# The truncated expansion of $r_{12}$ at the coalescence point

**Conventions.** Two electrons move around a fixed point nucleus of charge $Z$, without relativistic terms. Atomic units are used, with lengths in bohr and energies in hartree. The electrons lie at distances $r_1$ and $r_2$ from the nucleus, and their position vectors enclose the angle $\theta$. With $x=\cos\theta$ their separation is

$$r_{12}=\sqrt{r_1^2+r_2^2-2r_1r_2x}.$$

The smaller and the larger radius are $r_<$ and $r_>$, and $t=r_</r_>$. The Legendre polynomials obey $P_l(1)=1$, $P_l(-1)=(-1)^l$ and $|P_l(x)|\le 1$ on $[-1,1]$. The angular mean at fixed radii is $\langle g\rangle=\tfrac12\int_{-1}^{1}g\,dx$, so that $\langle P_lP_k\rangle=\delta_{lk}/(2l+1)$. A coalescence point is a configuration with $r_1=r_2=r>0$ and $\theta=0$.

## 1. Beside "the wavefunction is linear in $r_{12}$"

**Problem.** The Hamiltonian is

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}}.$$

For the spatial part of a singlet, assume the model function $\Psi=\Phi\,(1+c\,r_{12})$ with $\Phi=e^{-Z(r_1+r_2)}$ and $c\ge0$. Find the $c$ for which the local energy $H\Psi/\Psi$ stays bounded as $r_{12}\to0$.

**Solution.** Without the repulsion, $\Phi$ is an eigenfunction with eigenvalue $-Z^2$. Let hats denote unit vectors, with $\hat{\mathbf r}_{12}$ along $\mathbf r_1-\mathbf r_2$. The product rule needs

$$\nabla_i\Phi=-Z\hat{\mathbf r}_i\Phi,\qquad \nabla_1r_{12}=-\nabla_2r_{12}=\hat{\mathbf r}_{12},\qquad \nabla_i^2r_{12}=\frac{2}{r_{12}}.$$

Collecting the terms gives

$$\frac{H\Psi}{\Psi}=-Z^2+\frac{1-2c}{r_{12}(1+c\,r_{12})}+\frac{c\,[1+Z(\hat{\mathbf r}_1-\hat{\mathbf r}_2)\cdot\hat{\mathbf r}_{12}]}{1+c\,r_{12}}.$$

The last term is bounded, because the scalar product has magnitude at most 2. The middle term vanishes for $c=\tfrac12$ and diverges for every other $c$. The model function is therefore

$$\Psi=\Phi\,\bigl(1+\tfrac12r_{12}\bigr).\tag{1}$$

It satisfies Kato's cusp condition, $\partial\Psi/\partial r_{12}=\tfrac12\Psi$ at $r_{12}=0$. Since $\Phi$ does not depend on $\theta$, the partial-wave expansion of $\Psi$ follows from that of $r_{12}$.

## 2. Beside "expand $r_{12}$ in Legendre polynomials"

**Problem.** For $t<1$, obtain the components $R_l$ in $r_{12}=\sum_{l\ge0}R_l(r_1,r_2)P_l(x)$ from the Laplace expansion

$$\frac1{r_{12}}=\frac1{r_>}\sum_{k=0}^\infty t^kP_k(x).$$

**Solution.** Multiply this expansion by $r_{12}^2=r_>^2(1+t^2-2tx)$. The series converges absolutely for $t<1$, so its terms may be regrouped. The factor $x$ is absorbed by the recurrence

$$xP_k=\frac{(k+1)P_{k+1}+kP_{k-1}}{2k+1}.$$

A given $P_l$ arises from $k=l$ through the factor $1+t^2$, and from $k=l-1$ and $k=l+1$ through the recurrence:

$$\frac{R_l}{r_>}=t^l+t^{l+2}-2t\left[\frac{l}{2l-1}\,t^{l-1}+\frac{l+1}{2l+3}\,t^{l+1}\right].$$

For $l=0$ the first term in the bracket vanishes, as the absence of $k=-1$ requires. Collecting equal powers of $t$ gives

$$R_l=r_>\left[\frac{t^{l+2}}{2l+3}-\frac{t^l}{2l-1}\right].\tag{2}$$

## 3. Beside "now set $r_1=r_2$"

**Problem.** At $t=1$ and $x=1$ the Laplace expansion becomes $1+1+1+\dots$ and diverges. Show that the series with components (2) nevertheless represents $r_{12}$ at equal radii, and find its components there.

**Solution.** For $l\ge1$, rearrange (2) as

$$-\frac{R_l}{r_>}=\frac{4t^l}{(2l-1)(2l+3)}+\frac{t^l(1-t^2)}{2l+3}.$$

Both terms are non-negative for $0\le t\le1$. On this interval $(l+1)t^l\le1+t+\dots+t^l$, and multiplication by $1-t$ gives $(l+1)t^l(1-t)\le1$. With $1+t\le2$ it follows that

$$\frac{|R_lP_l|}{r_>}\le\frac{4}{(2l-1)(2l+3)}+\frac{2}{(l+1)(2l+3)}.$$

The right side is independent of $t$ and $x$, and its sum over $l$ is finite. By the Weierstrass test the series converges uniformly for $0\le t\le1$ and $-1\le x\le1$, so its sum is continuous there. That sum equals the continuous function $r_{12}$ for $t<1$, and hence also for $t=1$.

At $r_1=r_2=r$ the separation is $r_{12}=2r\sin(\theta/2)$, and its components are

$$R_l(r,r)=r\left[\frac1{2l+3}-\frac1{2l-1}\right]=-\frac{4r}{(2l-1)(2l+3)}.\tag{3}$$

The component $R_0=4r/3$ is the angular mean of the separation. Every component with $l\ge1$ is negative. At $\theta=0$, where each $P_l$ equals 1, the value $r_{12}=0$ is thus reached by subtracting infinitely many positive amounts from $4r/3$, and every partial sum lies above zero.

## 4. Beside "the sum telescopes"

**Problem.** Define the series cut at $L$ as $S_L=\sum_{l=0}^LR_lP_l$, and write $S_L(\theta)$ for its value at $r_1=r_2=r$. Evaluate $S_L$ at $\theta=0$, first for arbitrary radii and then at the coalescence point.

**Solution.** With $b_l=t^l/(2l-1)$, equation (2) reads $R_l=r_>(b_{l+2}-b_l)$. The index shifts by two, so two terms survive at each end of the sum:

$$\sum_{l=0}^LR_l=r_>\,(b_{L+1}+b_{L+2}-b_0-b_1).$$

Since $b_0=-1$ and $b_1=t$,

$$S_L\big|_{\theta=0}=(r_>-r_<)+r_>\left[\frac{t^{L+1}}{2L+1}+\frac{t^{L+2}}{2L+3}\right].$$

The first term is the true separation at $\theta=0$, and the second is the truncation error. For $t<1$ this error falls at least as fast as $t^{L+1}$. At $t=1$ the geometric factor is lost, and what remains is

$$\boxed{S_L(0)=r\left[\frac1{2L+1}+\frac1{2L+3}\right]=\frac{4r(L+1)}{(2L+1)(2L+3)}}\tag{4}$$

in place of zero. The identity $4(L+1)^2=(2L+1)(2L+3)+1$ turns this into

$$S_L(0)=\frac{r}{L+1}\left[1+\frac1{(2L+1)(2L+3)}\right].\tag{5}$$

The truncated series therefore assigns to two coinciding electrons a separation of about $r/(L+1)$, with the relative correction shown in the bracket.

## 5. Beside "the error is largest at coalescence"

**Problem.** At equal radii, let $e_L(\theta)=S_L(\theta)-2r\sin(\theta/2)$. Prove that $|e_L|$ takes its maximum at $\theta=0$. Compare this maximum with the error at $\theta=\pi$ and with the root-mean-square error.

**Solution.** The error is minus the omitted tail:

$$e_L(\theta)=\sum_{l>L}w_lP_l(\cos\theta),\qquad w_l=\frac{4r}{(2l-1)(2l+3)}>0.$$

From $|P_l|\le1$ it follows that $|e_L(\theta)|\le\sum_{l>L}w_l=S_L(0)$, and the bound is attained at $\theta=0$.

At $\theta=\pi$ the terms alternate in sign. The tail still telescopes, because $(-1)^{l+2}=(-1)^l$, but its two surviving terms now have opposite signs:

$$e_L(\pi)=(-1)^{L+1}r\left[\frac1{2L+1}-\frac1{2L+3}\right]=\frac{(-1)^{L+1}\,2r}{(2L+1)(2L+3)}.\tag{6}$$

For the mean square, orthogonality gives $\langle e_L^2\rangle=\sum_{l>L}w_l^2/(2l+1)$. Since $(2l+3)^2-(2l-1)^2=8(2l+1)$, each term is a difference:

$$\frac{w_l^2}{2l+1}=\frac{2r^2}{(2l-1)^2(2l+1)^2}-\frac{2r^2}{(2l+1)^2(2l+3)^2}.$$

The sum reduces to the first fraction at $l=L+1$, so

$$\sqrt{\langle e_L^2\rangle}=\frac{\sqrt2\,r}{(2L+1)(2L+3)}.\tag{7}$$

The errors (6) and (7) fall as $(L+1)^{-2}$, one power faster than (4). The error at coalescence is $2\sqrt2\,(L+1)$ times the root-mean-square error, a ratio that grows without bound.

## 6. Beside "a finite sum has no cusp"

**Problem.** (a) Expand $S_L(\theta)$ to second order about $\theta=0$. (b) In Problem 1 the repulsion was cancelled through $-\tfrac12(\nabla_1^2+\nabla_2^2)\,\tfrac12r_{12}=-1/r_{12}$. Find what replaces this term when $r_{12}$ is replaced by $S_L$.

**Solution.** (a) From $P_l'(1)=l(l+1)/2$ one has $P_l(\cos\theta)=1-\tfrac14l(l+1)\theta^2+O(\theta^4)$. Use (3) and $l(l+1)=\tfrac14[(2l-1)(2l+3)+3]$. The coefficient of $\theta^2$ in $S_L(\theta)$ is then

$$r\sum_{l=0}^L\frac{l(l+1)}{(2l-1)(2l+3)}=\frac{r(L+1)}4-\frac3{16}S_L(0).$$

Eliminating $r(L+1)$ with (4) gives

$$S_L(\theta)=S_L(0)\left[1+\tfrac14L(L+2)\,\theta^2+O(\theta^4)\right].$$

The true separation $2r\sin(\theta/2)$ leaves $\theta=0$ with slope $r$, whereas $S_L$ leaves it with slope zero for every finite $L$. For $L\ge1$ the tip of the cusp is replaced by a raised parabolic minimum.

The expansion about $\theta=0$ describes the flat start of the curves in the figure, which compares $S_L(\theta)/r$ for $L=1$, 3 and 7 with the true separation at $r_1=r_2=r$, up to $\theta=\pi/2$. The true separation rises linearly from zero, while the truncated sums start at the heights 0.533, 0.254 and 0.125 given by (4). Each doubling of $L+1$ roughly halves this height and narrows the rounded region, but the slope at $\theta=0$ stays zero.

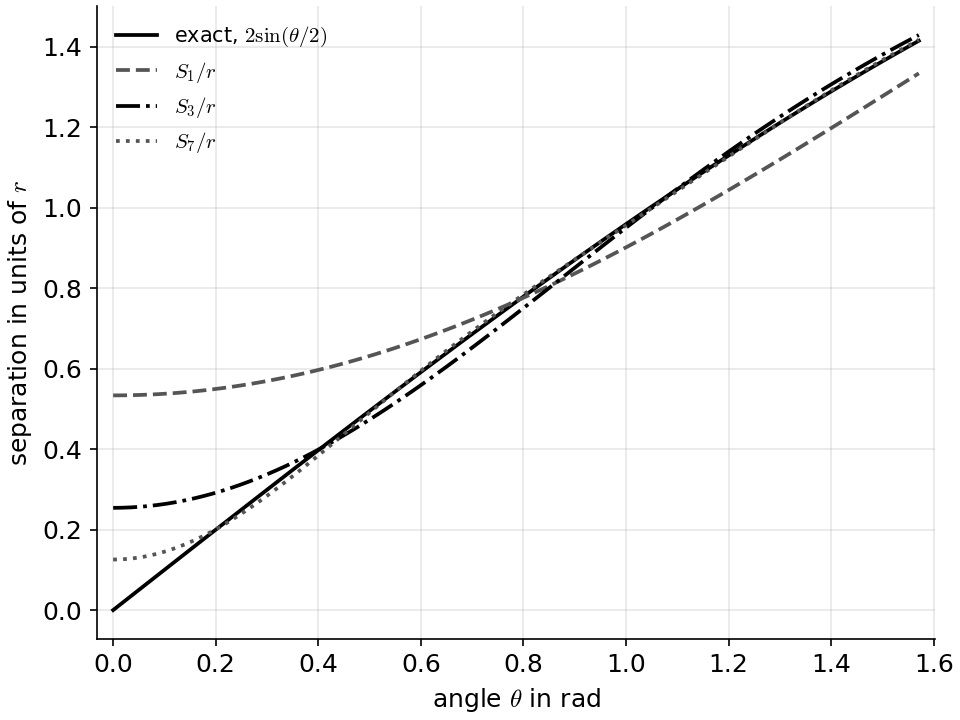

(b) The Laplacian acts on a single power as

$$\nabla_1^2\,(r_1^kP_l)=[k(k+1)-l(l+1)]\,r_1^{k-2}P_l.$$

For $r_1<r_2$, equation (2) contains the powers $k=l+2$ and $k=l$, for which the bracket equals $2(2l+3)$ and 0. For $r_1>r_2$ it contains $k=-l-1$ and $k=1-l$, for which the bracket equals 0 and $-2(2l-1)$. At $r_1=r_2$ the function $R_l$ is continuous, and $\partial R_l/\partial r_1$ equals $-2/[(2l-1)(2l+3)]$ from both sides, so no delta function arises. Hence $\nabla_1^2(R_lP_l)=2t^lP_l/r_>$, and by symmetry the same holds for electron 2. Summing over $l$ gives

$$-\tfrac12(\nabla_1^2+\nabla_2^2)\,\tfrac12S_L=-\frac1{r_>}\sum_{l=0}^Lt^lP_l(x).\tag{8}$$

At coalescence the right side is $-(L+1)/r$. Its magnitude is the repulsion of two electrons at the distance $r/(L+1)$, the same length as in (5). Being finite, this term cannot cancel the divergence of $1/r_{12}$.

## 7. Beside "the Coulomb hole converges slowly"

**Problem.** Project the model function (1) orthogonally onto the space spanned by products of orbitals with angular momentum $l\le L$, with unrestricted radial functions. Do not renormalise the result. At $r_1=r_2=r$, define the depth of the Coulomb hole as the angular mean of the wavefunction minus its value at $\theta=0$. Find the relative error of the wavefunction at coalescence and the fraction of the depth that is missing.

**Solution.** For orthonormal spherical harmonics the addition theorem reads

$$P_l(\cos\theta)=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}^*(\hat{\mathbf r}_1)\,Y_{lm}(\hat{\mathbf r}_2).$$

The $l$-th partial wave thus consists of products in which both electrons have angular momentum $l$. The projection keeps the waves with $l\le L$ and removes the others, which gives

$$\Psi_L=\Phi\,\bigl(1+\tfrac12S_L\bigr).$$

At coalescence $\Psi=\Phi$, so the projected function is too large by the relative amount

$$\delta_L=\frac{\Psi_L(0)-\Psi(0)}{\Psi(0)}=\tfrac12S_L(0)=\frac{2r(L+1)}{(2L+1)(2L+3)},\tag{9}$$

with $r$ in bohr and the argument 0 standing for $\theta=0$.

The waves with $l\ge1$ have zero angular mean, so $\Psi$ and $\Psi_L$ share the mean $\Phi\,(1+2r/3)$. The full and the truncated depth are

$$D=\tfrac23r\,\Phi,\qquad D_L=\left[\tfrac23r-\tfrac12S_L(0)\right]\Phi.$$

The missing fraction is

$$f_L=1-\frac{D_L}{D}=\frac{3S_L(0)}{4r}=\frac{3(L+1)}{(2L+1)(2L+3)}.\tag{10}$$

It depends on neither $r$ nor $Z$. At $L=0$ it equals 1, because an $s$ wave has no angular hole. For every finite $L$ the hole is too shallow, and for large $L$ the missing fraction decays as $3/[4(L+1)]$.

## 8. Beside "for example, Li⁺"

**Problem.** Take Li⁺, with $Z$ = 3, both electrons at $r$ = 0.5 bohr, and $L$ = 3. The wavefunction is the assumed model (1), so the amplitudes and hole depths below are those of the model. Find the truncated separation, its errors, and the missing part of the hole. Then find the smallest $L$ for which $\delta_L$ does not exceed $\varepsilon$ = 0.01.

**Solution.** Equation (3) gives

$$S_3(\theta)=r\left[\tfrac43-\tfrac45P_1(x)-\tfrac4{21}P_2(x)-\tfrac4{45}P_3(x)\right].$$

The four components are 0.6667, -0.4000, -0.0952 and -0.0444 bohr. Their sum agrees with (4):

$S_3(0)=r\,(\tfrac17+\tfrac19)$ = **0.1270 bohr**, in place of zero.

The estimate $r/(L+1)$ is 0.1250 bohr, and by (5) the sum exceeds it by 1.59 %. At other angles the truncated series compares with the true separation as follows, with all lengths in bohr.

| $\theta$ | $r_{12}$ | $S_3(\theta)$ | $e_3(\theta)$ |
|---|---|---|---|
| 0 | 0 | 0.1270 | 0.1270 |
| $\pi/12$ | 0.1305 | 0.1589 | 0.0284 |
| $\pi/6$ | 0.2588 | 0.2463 | -0.0125 |
| $\pi/2$ | 0.7071 | 0.7143 | 0.0072 |
| $\pi$ | 1.0000 | 1.0159 | 0.0159 |

The error in the last row is the value given by (6). The root-mean-square error (7) is 0.0112 bohr, and the error at coalescence is 11.3 times as large. The kinetic term (8) reaches -8.0 hartree at coalescence, while the repulsion diverges there.

The common factor is $\Phi=e^{-2Zr}$ = 0.04979, which is also the unnormalised amplitude $\Psi(0)$. The projected function has $\Psi_3(0)$ = 0.05295. By (9) the amplitude is too large by 6.35 %, and its square is too large by 13.1 %.

The depth of the hole is $D$ = 0.0166, of which the waves up to $l=3$ produce $D_3$ = 0.0134. By (10) the missing fraction is $f_3=4/21$, or **19.0 %**. In the next table $L+1$ doubles from row to row.

| $L$ | $S_L(0)$ in bohr | $r/(L+1)$ in bohr | $\delta_L$ in % | $f_L$ in % |
|---|---|---|---|---|
| 1 | 0.2667 | 0.2500 | 13.3 | 40 |
| 3 | 0.1270 | 0.1250 | 6.35 | 19.0 |
| 7 | 0.0627 | 0.0625 | 3.14 | 9.41 |
| 15 | 0.03128 | 0.03125 | 1.56 | 4.69 |

For the required cutoff, put $n=L+1$ and $q=r/(2\varepsilon)$. Equation (9) becomes $\delta_L=\tfrac12rn/(n^2-\tfrac14)$, so $\delta_L\le\varepsilon$ is equivalent to $n^2-qn-\tfrac14\ge0$. For positive $n$ this means

$$n\ge\tfrac12\left(q+\sqrt{q^2+1}\right).$$

The right side equals 25.01, and the smallest admissible cutoff is $L$ = 25. The number of spherical harmonics with $l\le L$ is $\sum_{l=0}^L(2l+1)=(L+1)^2$. Lowering the excess amplitude at this coalescence point from 6.35 % to at most 1 % therefore raises the number of angular functions per electron from 16 to 676.